# Inverter-free domino mapping: how the twofold bound scales in a parity tree

An eight-bit parity function cannot be built from domino gates that receive true inputs alone. Once complemented primary inputs are supplied, it can be built, and the number of AND/OR gates at most doubles. This tutorial proves the bound, applies it to the parity tree, and derives how gate count, energy and cycle time scale.

## 1. Conventions

- A source network has $G$ two-input AND/OR gates and any number of inverters. Inverters are not counted in $G$.
- A domino gate is a clocked dynamic stage followed by its own static output inverter. That inverter is part of the gate. "Inverter-free" means that no further inverter stands between gates.
- During precharge every dynamic node is high and every gate output is low. During evaluation an n-type pull-down network may discharge the dynamic node, which raises the output. A clocked foot transistor blocks discharge during precharge.
- Primary inputs and their complements, together called literals, are stable throughout evaluation.
- $\wedge$, $\vee$, $\neg$ and $\oplus$ denote AND, OR, NOT and exclusive OR.

## 2. Why true inputs are not enough

Raising an input of a series or parallel n-type network can turn a path on but cannot turn one off. The output of a domino gate is therefore a nondecreasing function of its inputs. A composition of nondecreasing functions is nondecreasing, so a domino network with true inputs computes a monotone function.

Parity is not monotone. With one input at 1 and the rest at 0, odd parity is 1. Raising a second input makes it 0.

An inverter between two domino gates does not repair this. Its output is high after precharge and may fall during evaluation. If the next dynamic node has discharged before the fall, nothing restores that node until the next precharge.

## 3. The twofold bound

Replace each source signal $g$ by two rails, $g^+=g$ and $g^-=\neg g$. For the primary inputs these are the supplied literals. Proceed from inputs to outputs:

- For $g=a\wedge b$, build $g^+=a^+\wedge b^+$ and $g^-=a^-\vee b^-$.
- For $g=a\vee b$, build $g^+=a^+\vee b^+$ and $g^-=a^-\wedge b^-$.
- For $g=\neg a$, exchange the rails: $g^+=a^-$ and $g^-=a^+$. This needs no gate.

De Morgan's laws make each step correct, and induction over the network makes every rail correct. Each source gate yields two gates and each inverter yields none. **Complete duplication thus uses $2G$ AND/OR gates.** Removing rails that no output needs can only lower the count, so $2G$ is an upper bound for any such network.

The mapping is also safe in time. First-level gates see stable literals. Every later gate sees literals or outputs that start low and can only rise. No input falls during evaluation.

## 4. The parity tree

Use the exclusive-OR cell

$$x\oplus y=(x\wedge\neg y)\vee(\neg x\wedge y),$$

which has three AND/OR gates. A binary tree with $n\ge 2$ inputs has $n-1$ cells, hence

$$G=3(n-1).$$

The complementary rail of a cell is

$$\neg(x\oplus y)=(x^-\vee y^+)\wedge(x^+\vee y^-),$$

again three gates. With both output rails present, the duplicated tree has $6(n-1)$ gates. For $n=8$ this turns 21 source gates into 42 domino gates.

Suppose now that the true parity output alone is required. The root cell needs its three positive gates. Those gates use both rails of both subtrees, so every other cell keeps all six gates. The pruned count is

$$3+6(n-2)=6n-9,$$

or 39 gates for $n=8$.

## 5. Dimensional analysis

Gate counts are pure numbers. Energy and time bring in dimensional quantities, for which we take a simple model.

**Energy.** Every domino gate has a clock capacitance $C_c$ and a data capacitance $C_d$. The latter combines the dynamic node and the output load. Both are independent of voltage and swing through the supply voltage $V$. We count the energy $CV^2$ drawn from the supply each time a capacitance is charged. Leakage, short-circuit current and the drivers of the literals are outside the model.

The energy per cycle $E$ depends on $C_c$, $C_d$, $V$ and pure numbers. These four dimensional quantities, including $E$, span two independent dimensions, capacitance and voltage. Two groups remain:

$$\frac{E}{C_dV^2},\qquad \kappa=\frac{C_c}{C_d}.$$

**Time.** Let every gate have evaluation delay $t_g$, and let all gates precharge together in time $T_p$. The cycle time $T$ is the sum of precharge and evaluation times. Three times and one dimension leave two groups:

$$\frac{T}{t_g},\qquad \theta=\frac{T_p}{t_g}.$$

## 6. Gate count: from one copy to two

To see the bound approached from below, let the true parity output feed a tail of $m$ AND/OR gates. Each tail gate reads the preceding result and one new true input, and the final true output alone is required. The tail then needs one copy of each gate.

The source network has $G=3(n-1)+m$ gates. Of these, $3(n-2)$ are duplicated and $m+3$ are single. Define their ratio

$$z=\frac{3(n-2)}{m+3}.$$

The pruned domino count divided by $G$ is then

$$\rho=1+\frac{z}{1+z}.$$

Geometric series give the two regimes:

$$\rho=1+z-z^2+\dots\quad(z\ll1),\qquad
\rho=2-\frac1z+\frac1{z^2}-\dots\quad(z\gg1).$$

The crossover is $z=1$, where half the source gates are duplicated and $\rho=3/2$. In terms of the two design parameters:

- **Small $n$.** At $n=2$ the ratio is $\rho=1$ for every $m$, since the root cell takes both rails of its inputs from the literals. The first correction is $3(n-2)/(m+3)$, provided it is small.
- **Large $n$ at fixed $m$.** Here $\rho=2-(m+3)/(3n)+O(n^{-2})$. The single gates become a vanishing share of the network.
- **Small $m$.** Expansion about $m=0$ gives
$$\rho=2-\frac1{n-1}-\frac{m(n-2)}{3(n-1)^2}+O(m^2).$$
- **Large $m$ at fixed $n$.** Here $\rho=1+3(n-2)/m+O(m^{-2})$. The duplicated tree is diluted by the tail.

For $n\ge3$ the crossover lies at $m_*=3n-9$. An eight-bit tree reaches it with 15 tail gates.

The plot below shows the pruned ratio $\rho$ against the tail length $m$, with the number of tree inputs $n$ held fixed along each curve. Every curve falls toward 1 as the tail grows, and a larger tree needs a longer tail to reach the crossover at $\rho=3/2$.

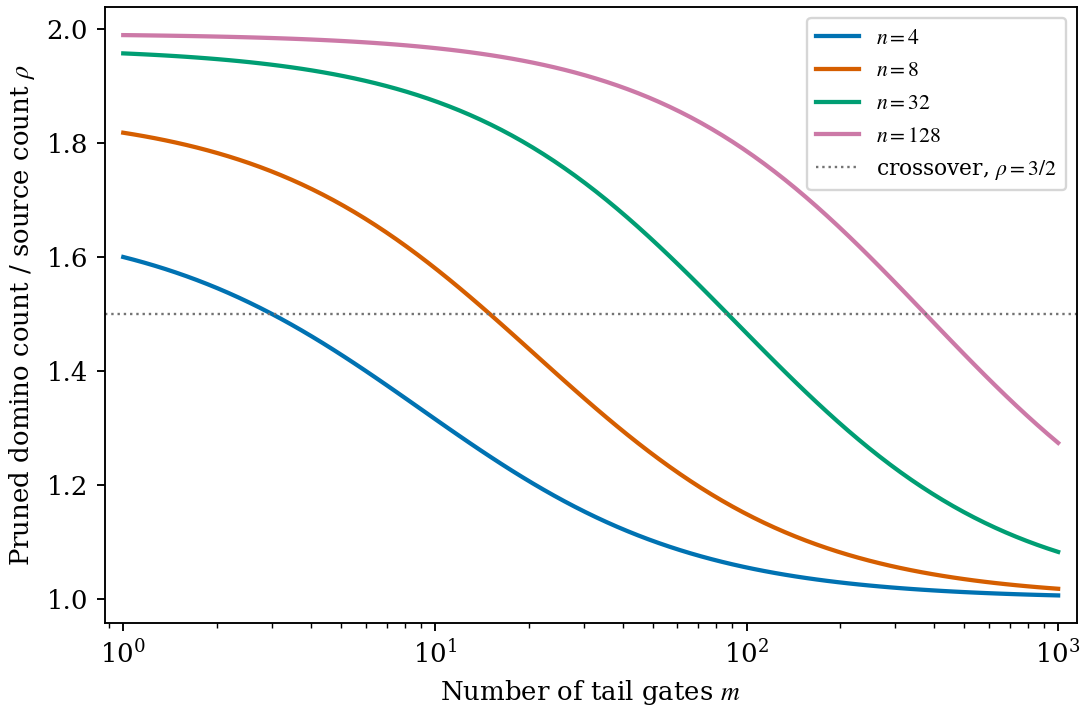

If the tail is also duplicated, with complements supplied for its new inputs, the ratio is 2 for every $n$ and $m$. The dependence on $z$ comes entirely from pruning.

## 7. Energy: clock against data

Return to the tree without a tail, $m=0$. Under complete duplication, one rail of every source gate is 1 and the other is 0. A domino gate discharges its dynamic node exactly when its output becomes 1. So $G$ of the $2G$ gates discharge in each cycle, whatever the input word. All $2G$ clock loads are charged. Hence

$$E_{\rm dup}=3(n-1)\,C_dV^2\,(1+2\kappa).$$

For $\kappa\ll1$ the data term leads and the relative correction is $2\kappa$. For $\kappa\gg1$ the clock term leads:

$$E_{\rm dup}=6(n-1)C_cV^2\left(1+\frac1{2\kappa}\right).$$

The two terms are equal at $\kappa=1/2$. At fixed $\kappa$ and $C_d$, the energy grows as $V^2$ and, for large $n$, linearly in $n$ with relative correction $-1/n$.

**What pruning saves.** Let the input bits be independent and equally likely to be 0 or 1. The two subtree parities at the root are then also independent fair bits. In the root's negative copy, each OR gate is 1 with probability $3/4$ and the AND gate with probability $1/2$. Removing these three gates avoids, on average, two discharges and three clock loads per cycle:

$$\langle E_{\rm pr}\rangle=C_dV^2\left[(3n-5)+\kappa(6n-9)\right].$$

The mean fractional saving is

$$s=1-\frac{\langle E_{\rm pr}\rangle}{E_{\rm dup}}=\frac{2+3\kappa}{3(n-1)(1+2\kappa)}.$$

Its limits with their leading corrections are

$$s=\frac{2}{3(n-1)}\left(1-\frac{\kappa}{2}+\dots\right)\quad(\kappa\ll1),$$

$$s=\frac{1}{2(n-1)}\left(1+\frac1{6\kappa}+\dots\right)\quad(\kappa\gg1).$$

The saving falls as $1/n$ in both regimes, because pruning removes a fixed number of gates from a growing tree.

## 8. Cycle time: precharge against evaluation

Let the tree be balanced, with $n$ a power of two. Each cell contributes two gates in series on either rail, so the depth is $2\log_2 n$. Duplication adds gates beside the path, not along it. With $t_g$ fixed,

$$\frac{T}{t_g}=\theta+2\log_2 n.$$

Doubling $n$ adds $2t_g$ to the cycle. The frequency $f=1/T$ has two regimes:

$$f=\frac1{T_p}\left(1-\frac{2\log_2 n}{\theta}+\dots\right)\quad(\theta\gg2\log_2 n),$$

$$f=\frac{1}{2t_g\log_2 n}\left(1-\frac{\theta}{2\log_2 n}+\dots\right)\quad(\theta\ll2\log_2 n).$$

Precharge and evaluation take equal times at

$$n_*=2^{\theta/2}.$$

This crossover is exponentially sensitive to the time ratio: raising $\theta$ by 2 doubles $n_*$.

## 9. Numbers for the eight-bit tree

Take a model circuit with these assumed parameters: $C_d=$ 2 fF, $C_c=$ 0.5 fF, $V=$ 0.8 V, $t_g=$ 20 ps and $T_p=$ 80 ps. They give $\kappa=$ 0.250 and $\theta=$ 4. The energies and times below belong to this model. The gate counts do not depend on these parameters.

| Quantity, with $n=8$ and $m=0$ | Value |
|---|---:|
| Source AND/OR gates | 21 |
| Gates after complete duplication | 42 |
| Gates with one output rail | 39 |
| Pruned ratio $\rho$ | 1.857 |
| Estimate $2-1/z$ | 1.833 |
| Estimate $2-1/z+1/z^2$ | 1.861 |
| $E_{\rm dup}$ per cycle | 40.3 fJ |
| $\langle E_{\rm pr}\rangle$ per cycle | 36.8 fJ |
| Mean saving $s$ | 8.73 % |
| Evaluation time | 120 ps |
| Cycle time | 200 ps |
| Frequency | 5 GHz |
| Time crossover $n_*$ | 4 |

The tree lies on the duplicated side of the count crossover, since $z=$ 6 exceeds 1. It lies on the data side of the energy crossover, since $\kappa<1/2$. It lies on the evaluation side of the time crossover, since $n>n_*$.

These positions show what each change buys. Dropping the unused output rail removes three gates but leaves the depth unchanged. Halving $C_c$ lowers $E_{\rm dup}$ by 16.7 %, while halving $C_d$ at fixed $C_c$ lowers it by 33.3 %. Halving $T_p$ shortens the cycle by 20 %, while halving $t_g$ at fixed $T_p$ shortens it by 30 %.